\section{Additivity error of composite energies}

Let $E(m,b)$ be the electronic energy that method $m$ gives in basis set $b$ at fixed nuclear positions. H and L denote a high and a low method, B and S a big and a small basis set. The target is $E(\mathrm H,\mathrm B)$. The composite energy replaces it by three other entries of the table,
\begin{equation}
C=E(\mathrm L,\mathrm B)+E(\mathrm H,\mathrm S)-E(\mathrm L,\mathrm S).
\label{eq:comp}
\end{equation}
The additivity error is defined as target minus composite,
\begin{equation}
\varepsilon=E(\mathrm H,\mathrm B)-C ,
\label{eq:eps}
\end{equation}
so that $\varepsilon$ is the amount that must be added to the composite. A positive $\varepsilon$ means that the composite lies below the target.

\subsection*{Problem 1. The telescoping identity}

Let $\delta(b)=E(\mathrm H,b)-E(\mathrm L,b)$ be the method correction in basis $b$, and let $\gamma(m)=E(m,\mathrm B)-E(m,\mathrm S)$ be the basis correction for method $m$. Express $\varepsilon$ first through $\delta$ and then through $\gamma$.

\paragraph{Solution.}
Go from (L,S) to (H,B) by enlarging the basis first and raising the method second:
\begin{equation}
E(\mathrm H,\mathrm B)=E(\mathrm L,\mathrm S)+\gamma(\mathrm L)+\delta(\mathrm B).
\label{eq:path}
\end{equation}
The composite takes the same path, but with the last step evaluated in the small basis:
\begin{equation}
C=E(\mathrm L,\mathrm S)+\gamma(\mathrm L)+\delta(\mathrm S).
\end{equation}
Subtraction gives
\begin{equation}
\varepsilon=\delta(\mathrm B)-\delta(\mathrm S).
\label{eq:tele}
\end{equation}
Written out, the right-hand side is $E(\mathrm H,\mathrm B)-E(\mathrm L,\mathrm B)-E(\mathrm H,\mathrm S)+E(\mathrm L,\mathrm S)$. Grouping the terms by method instead of by basis gives
\begin{equation}
\varepsilon=\gamma(\mathrm H)-\gamma(\mathrm L).
\end{equation}
The error is thus a mixed second difference. It measures how much the method correction changes with the basis, which equals how much the basis correction changes with the method. The size of $\delta$ itself does not enter.

\subsection*{Problem 2. When is the composite exact?}

(a) Show that $\varepsilon=0$ if and only if the four entries can be written as $E(m,b)=f(m)+g(b)$. (b) Extend the statement to a table with more methods and basis sets, and show that one vanishing $\varepsilon$ does not make the larger table separable.

\paragraph{Solution.}
(a) If $E=f+g$, then $\delta(b)=f(\mathrm H)-f(\mathrm L)$ does not depend on $b$, and \eqref{eq:tele} gives $\varepsilon=0$. Conversely, let $\varepsilon=0$ and set
\begin{equation}
f(m)=E(m,\mathrm S),\qquad g(b)=E(\mathrm L,b)-E(\mathrm L,\mathrm S).
\label{eq:fg}
\end{equation}
Three entries are reproduced by construction. For the fourth, $f(\mathrm H)+g(\mathrm B)=C$, and this equals $E(\mathrm H,\mathrm B)$ because $\varepsilon=0$.

(b) Keep L and S as reference row and column of the larger table, and let $m$ and $b$ run over all methods and basis sets. If the composite built from $(\mathrm L,b)$, $(m,\mathrm S)$ and $(\mathrm L,\mathrm S)$ is exact for every pair $(m,b)$, then \eqref{eq:fg} separates the whole table by the argument of part (a). If the table is separable, every composite in it is exact.

One exact composite is not enough. Take two methods and three basis sets, with $E(\mathrm L,b)=0,0,0$ and $E(\mathrm H,b)=0,1,0$ in arbitrary units. The composite that leads from the first basis to the third is exact, while the one that leads from the first to the second has $\varepsilon=1$.

\subsection*{Problem 3. The error at the basis-set limit}

Assume that both methods converge with the cardinal number $X$ of the basis as
\begin{equation}
E(m,X)=E_m+A_mX^{-3}.
\label{eq:cubic}
\end{equation}
Find $\varepsilon$ for a small basis $X$ and a big basis $Z$, then for $Z\to\infty$. Show how a second small basis $Y\neq X$ removes the error within this model.

\paragraph{Solution.}
The method correction is $\delta(X)=E_{\mathrm H}-E_{\mathrm L}+(A_{\mathrm H}-A_{\mathrm L})X^{-3}$. Equation \eqref{eq:tele} gives
\begin{equation}
\varepsilon=(A_{\mathrm H}-A_{\mathrm L})\left(Z^{-3}-X^{-3}\right)
\;\xrightarrow{\;Z\to\infty\;}\;
-\frac{A_{\mathrm H}-A_{\mathrm L}}{X^{3}} .
\label{eq:limit}
\end{equation}
Taking the low method to its basis-set limit therefore leaves an error that is set by the small basis. For $Z\neq X$ it vanishes if and only if $A_{\mathrm H}=A_{\mathrm L}$, which is the separable case of \eqref{eq:cubic}.

Both curves level off towards nonzero limits as the big basis grows, and the limit for $X=3$ lies closer to zero than that for $X=2$. They show $\varepsilon/(A_{\mathrm H}-A_{\mathrm L})$ from \eqref{eq:limit} against $Z$, drawn as a continuous variable, with the small basis $X$ held fixed on each curve. The horizontal lines mark the limits $-X^{-3}$.

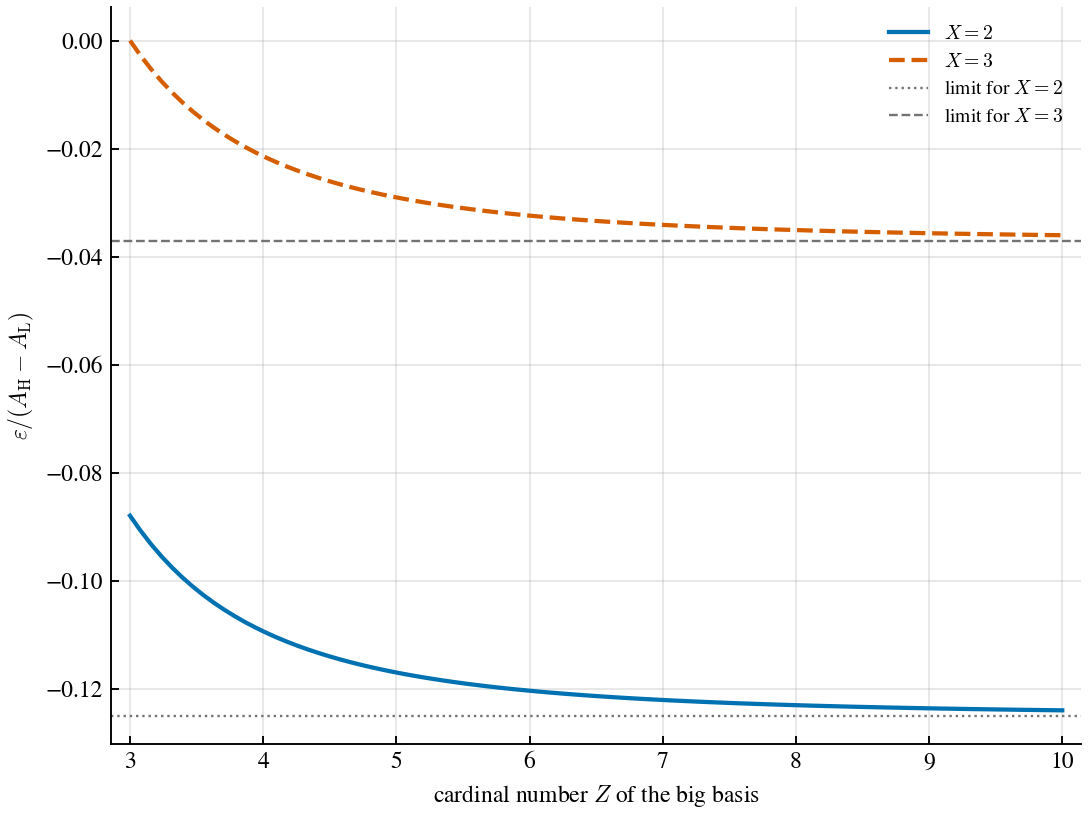

In $X^3\delta(X)$ the coefficient $A_{\mathrm H}-A_{\mathrm L}$ stands alone, without a power of $X$. It cancels in the difference of two such products, so that
\begin{equation}
\delta(\infty)=\frac{Y^3\delta(Y)-X^3\delta(X)}{Y^3-X^3}.
\label{eq:extra}
\end{equation}
Adding this extrapolated correction to $E_{\mathrm L}$ gives $E_{\mathrm H}$, with no additivity error under the assumption \eqref{eq:cubic}.

\subsection*{Problem 4. A chain of increments}

Methods $M_0,\dots,M_n$ form a ladder with increments $\delta_k(b)=E(M_k,b)-E(M_{k-1},b)$. The increment $k$ is computed in its own basis $S_k$, and the composite is
\begin{equation}
C=E(M_0,\mathrm B)+\sum_{k=1}^{n}\delta_k(S_k).
\end{equation}
Find its error relative to $E(M_n,\mathrm B)$ and a bound on that error. Is separability still necessary for a vanishing error?

\paragraph{Solution.}
In the big basis the increments telescope, $E(M_n,\mathrm B)=E(M_0,\mathrm B)+\sum_k\delta_k(\mathrm B)$. Hence
\begin{equation}
\varepsilon=\sum_{k=1}^{n}\varepsilon_k,\qquad
\varepsilon_k=\delta_k(\mathrm B)-\delta_k(S_k).
\label{eq:chain}
\end{equation}
Each term is the mixed second difference of one rectangle. If every term is known to satisfy $|\varepsilon_k|\le u_k$, the triangle inequality gives
\begin{equation}
|\varepsilon|\le\sum_{k=1}^{n}u_k .
\label{eq:bound}
\end{equation}

A separable table makes every $\varepsilon_k$ vanish and is sufficient for $\varepsilon=0$. It is not necessary, because the terms carry signs. Take $n=2$ and $S_1=S_2=\mathrm S$, let all energies be zero except $E(M_1,\mathrm B)=1$ in arbitrary units. Then $\varepsilon_1=1$ and $\varepsilon_2=-1$, so the composite is exact although the table is not separable.

\subsection*{Problem 5. Diffuse and polarisation increments}

Let $\mathrm S^{+}$ be the basis S with added diffuse functions, $\mathrm S^{*}$ the basis S with added polarisation functions, and B the basis S with both additions. The methods are second-order and fourth-order M{\o}ller--Plesset theory, labelled 2 and 4, and QCISD(T), labelled Q. Consider the additive sum
\begin{equation}
\begin{aligned}
C_1={}&E(4,\mathrm S)+[E(4,\mathrm S^{+})-E(4,\mathrm S)]\\
&+[E(4,\mathrm S^{*})-E(4,\mathrm S)]+[E(\mathrm Q,\mathrm S)-E(4,\mathrm S)]
\end{aligned}
\label{eq:C1}
\end{equation}
and the G2-type sum $C_2=C_1+I(2)$, where
\begin{equation}
I(m)=E(m,\mathrm B)-E(m,\mathrm S^{+})-E(m,\mathrm S^{*})+E(m,\mathrm S).
\label{eq:I}
\end{equation}
Neither sum contains a zero-point or an empirical term. Find both errors relative to $E(\mathrm Q,\mathrm B)$.

\paragraph{Solution.}
$I(m)$ is itself a mixed second difference, in which the two additions to the basis play the parts of method and basis. Let $\delta_{\mathrm Q}(b)=E(\mathrm Q,b)-E(4,b)$. The target is $E(4,\mathrm B)+\delta_{\mathrm Q}(\mathrm B)$, and by \eqref{eq:I}
\begin{equation}
E(4,\mathrm B)=E(4,\mathrm S^{+})+E(4,\mathrm S^{*})-E(4,\mathrm S)+I(4).
\end{equation}
Equation \eqref{eq:C1} simplifies to $C_1=E(4,\mathrm S^{+})+E(4,\mathrm S^{*})-E(4,\mathrm S)+\delta_{\mathrm Q}(\mathrm S)$. With $\varepsilon_{\mathrm Q}=\delta_{\mathrm Q}(\mathrm B)-\delta_{\mathrm Q}(\mathrm S)$, the errors are
\begin{equation}
E(\mathrm Q,\mathrm B)-C_1=\varepsilon_{\mathrm Q}+I(4),
\label{eq:e1}
\end{equation}
\begin{equation}
E(\mathrm Q,\mathrm B)-C_2=\varepsilon_{\mathrm Q}+I(4)-I(2).
\label{eq:e2}
\end{equation}
With $\delta_4(b)=E(4,b)-E(2,b)$, the last two terms become
\begin{equation}
I(4)-I(2)=[\delta_4(\mathrm B)-\delta_4(\mathrm S^{*})]-[\delta_4(\mathrm S^{+})-\delta_4(\mathrm S)].
\label{eq:third}
\end{equation}
The error of the G2-type sum is therefore a signed sum of three method--basis second differences.

The entry $E(\mathrm Q,\mathrm B)$ does not occur in $C_2$. The data that enter $C_2$ thus cannot fix its error, and an uncertainty needs a further premise, such as bounds on the terms of \eqref{eq:e2}.

\subsection*{Problem 6. Dissociation energy of N$_2$}

Define the electronic dissociation energy as
\begin{equation}
D(m,b)=2E_{\mathrm N}(m,b)-E_{\mathrm N_2}(m,b),
\label{eq:D}
\end{equation}
with one fixed bond length for all entries. The table lists assumed values of $D$ in eV. They are parameters of a model, not computed energies of the molecule.

\begin{center}
\begin{tabular}{lcccc}
\hline
Method & S & S$^{+}$ & S$^{*}$ & B\\
\hline
2 & 9.30 & 9.27 & 9.82 & 9.84\\
4 & 9.10 & 9.06 & 9.60 & 9.63\\
Q & 8.90 & --- & --- & 9.40\\
\hline
\end{tabular}
\end{center}

Evaluate $C_1$, $C_2$ and their errors, and resolve the errors into second differences.

\paragraph{Solution.}
Equation \eqref{eq:D} is linear in the energies, with coefficients that depend on neither method nor basis. All identities above therefore hold with $D$ in place of $E$.

Relative to $D(4,\mathrm S)$, the diffuse increment is $-0.04$ eV, the polarisation increment $0.50$ eV and the method increment $-0.20$ eV. Their sum with $D(4,\mathrm S)$ is $C_1=9.36$ eV. The coupling term of method 2 is $I(2)=0.05$ eV, which gives $C_2=9.41$ eV.

The target is $D(\mathrm Q,\mathrm B)=9.40$ eV. Direct subtraction gives the errors $0.04$ eV for $C_1$ and $-0.01$ eV for $C_2$. The second differences give the same values: $\varepsilon_{\mathrm Q}=-0.03$ eV and $I(4)=0.07$ eV add up to the first error as in \eqref{eq:e1}, and subtracting $I(2)$ yields the second as in \eqref{eq:e2}.

In this model the term $I(2)$ reduces the magnitude of the error. The negative sign of what remains means that $C_2$ overestimates the model's dissociation energy. The remainder consists of $\varepsilon_{\mathrm Q}=-0.03$ eV and $I(4)-I(2)=0.02$ eV, two parts of opposite sign, each larger in magnitude than their sum. If only their magnitudes were known, the triangle inequality would give the bound $0.05$ eV. The small total error of $C_2$ thus results from cancellation and does not show that the table is separable.